SURFACE-LIMITED LIFETIME OF A DEFECT BAND

Result

A thin band of interstitial loops lies at depth d below a crystal surface and stores Q interstitials per unit area. It keeps the interstitial concentration in its own plane at S C_I*, where C_I* is the equilibrium concentration and S > 1 is the supersaturation. If the interstitials leave through the surface alone, the band dissolves in the time

t = Q d / [D_I C_I* (S − 1)],

where D_I is the diffusivity of the free interstitials.

Premises

• Diffusion is one-dimensional, with x = 0 at the surface and x = d at the band.
• The surface is a perfect sink: it holds the concentration at C_I*.
• S stays constant until the store Q is used up.
• There are no sources or sinks between surface and band, and no flux goes from the band into the bulk.
• The concentration profile is steady. The error made by this premise is bounded in the proof.

Question

End-of-range loops lie 30 nm deep in a model silicon layer at 1000 °C. The assumed parameters are Q = 10¹⁴ cm⁻², D_I = 5 × 10⁻⁶ cm²/s, C_I* = 8 × 10¹⁰ cm⁻³ and S = 5. The lifetimes below are therefore those of the model. In which direction, and by what factor, does the lifetime change if one of the following changes is made and the other conditions are kept?

(a) The band lies at d′ = 60 nm, with the same Q.
(b) The supersaturation held by the band is S′ = 2.
(c) The anneal is run at 1050 °C. The product D_I C_I* follows exp(−E/kT) with an assumed E = 5 eV, and the free energy w = kT ln S of a stored interstitial, counted from equilibrium, is assumed to be independent of temperature.
(d) A second perfect sink, also at C_I*, is placed at a distance b = 90 nm below the band.

Answer by reasoning

The lifetime is a store divided by a flux. The flux is driven by the excess concentration (S − 1) C_I* across the distance d.

(a) Longer. The same excess falls off over twice the distance, so the gradient and the flux are halved. The lifetime doubles.

(b) Longer. What counts is the excess over the surface value, and S − 1 falls from 4 to 1. The lifetime grows by a factor of 4, whereas the ratio S/S′ is 2.5.

(c) Shorter, but two effects compete. Heating raises D_I C_I*, which speeds up the loss. It also lowers S = exp(w/kT), which slows the loss. The first effect wins if E exceeds w S/(S − 1), as the proof shows, and this condition is met here.

(d) Shorter. The band now feeds two fluxes. The lower one has the same excess but a path b/d = 3 times as long, so it adds a fraction d/b to the original flux.

Answer by calculation

Reference case: t = 188 s.

(a) t′ = t d′/d = 375 s, a factor of 2.

(b) t′ = t (S − 1)/(S′ − 1) = 750 s, a factor of 4.

(c) The reference values give w = 0.177 eV. At the higher temperature T′ the supersaturation is S′ = exp(w/kT′) = 4.70. Then

t′/t = exp[(E/k)(1/T′ − 1/T)] (S − 1)/(S′ − 1) = 0.193,

with T and T′ in kelvin, so t′ = 36.2 s. With S held at its reference value the factor would be 0.179. The fall in S thus takes back a small part of the gain.

(d) t′ = t b/(b + d) = 141 s, a factor of 0.750.

Proof of the result

In the steady state, with no sources or sinks between surface and band, the concentration C obeys d²C/dx² = 0. The boundary values C(0) = C_I* and C(d) = S C_I* give

C(x) = C_I* [1 + (S − 1) x/d].

The flux towards the surface has the magnitude

J = D_I dC/dx = D_I C_I* (S − 1)/d.

Since no flux enters the bulk, the store shrinks at the rate J. This rate is constant because S is constant. The store is used up after t = Q/J, which is the stated result.

Bound on the error of the steady profile

Let the layer between surface and band start at C_I* instead, and let u(x, τ) be its excess concentration at time τ. Write Δ = (S − 1) C_I*. Then u(0, τ) = 0, u(d, τ) = Δ and ∂u/∂τ = D_I ∂²u/∂x². Multiplication by x and integration by parts over the layer give

d/dτ ∫₀ᵈ x u dx = D_I d (∂u/∂x at x = d) − D_I Δ.

The first term on the right is d times the flux leaving the band. Integration over time up to the true lifetime t_x, at which the band has lost Q, gives

Q = D_I Δ t_x/d + (1/d) ∫₀ᵈ x u dx.

The difference Δ x/d − u obeys the diffusion equation, vanishes at both boundaries and starts non-negative. By the maximum principle it stays non-negative, and by the same principle u ≥ 0. The last integral therefore lies between 0 and Δ d²/3, and

t − d²/(3D_I) ≤ t_x ≤ t.

In the reference case d²/(3D_I) is 6.00 × 10⁻⁷ s, less than a millionth of t.

Proof of the responses

Changes (a) and (b) follow from the formula by taking ratios. For a small change in S,

d ln t / d ln S = −S/(S − 1),

which is −1.25 in the reference case. The lifetime therefore responds more than proportionally to S, and the response grows without limit as S approaches 1.

The response d ln t / d ln S = −S/(S − 1) is the slope of the lifetime curve in the figure, which has logarithmic axes and holds d = 30 nm, Q = 10¹⁴ cm⁻², D_I = 5 × 10⁻⁶ cm²/s and C_I* = 8 × 10¹⁰ cm⁻³ fixed. The straight line shows a lifetime proportional to 1/S that agrees with the full result at the reference value S = 5. Towards smaller S the lifetime climbs ever more steeply above this line, and at S′ = 2 it has reached 750 s, where the simple proportion gives only 469 s.

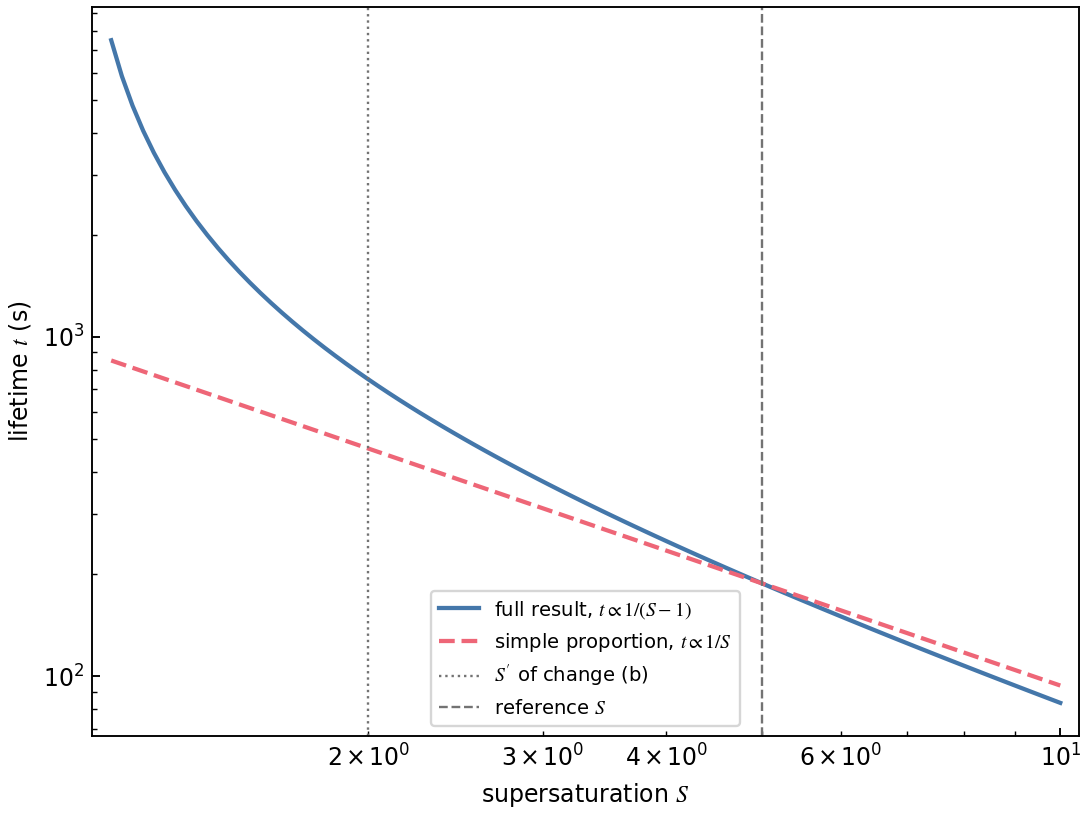

For (c), put β = 1/(kT). With Q and d fixed, t is proportional to exp(Eβ)/[exp(wβ) − 1], so

d ln t / dβ = E − w S/(S − 1).

The right-hand side is the apparent activation energy of the lifetime. If it is positive, heating, which lowers β, shortens the lifetime. Written as w/[1 − exp(−wβ)], the subtracted term rises with temperature. Its largest value in the interval considered is thus the one at 1050 °C, 0.224 eV. This is smaller than E, so the lifetime falls throughout the interval.

For (d), the steady profile below the band is linear as well and carries the flux D_I C_I* (S − 1)/b. The total loss rate is

D_I C_I* (S − 1) (1/d + 1/b) = J (1 + d/b).

Division of Q by this rate gives t′ = t/(1 + d/b) = t b/(b + d). As b grows without limit, t′ returns to t.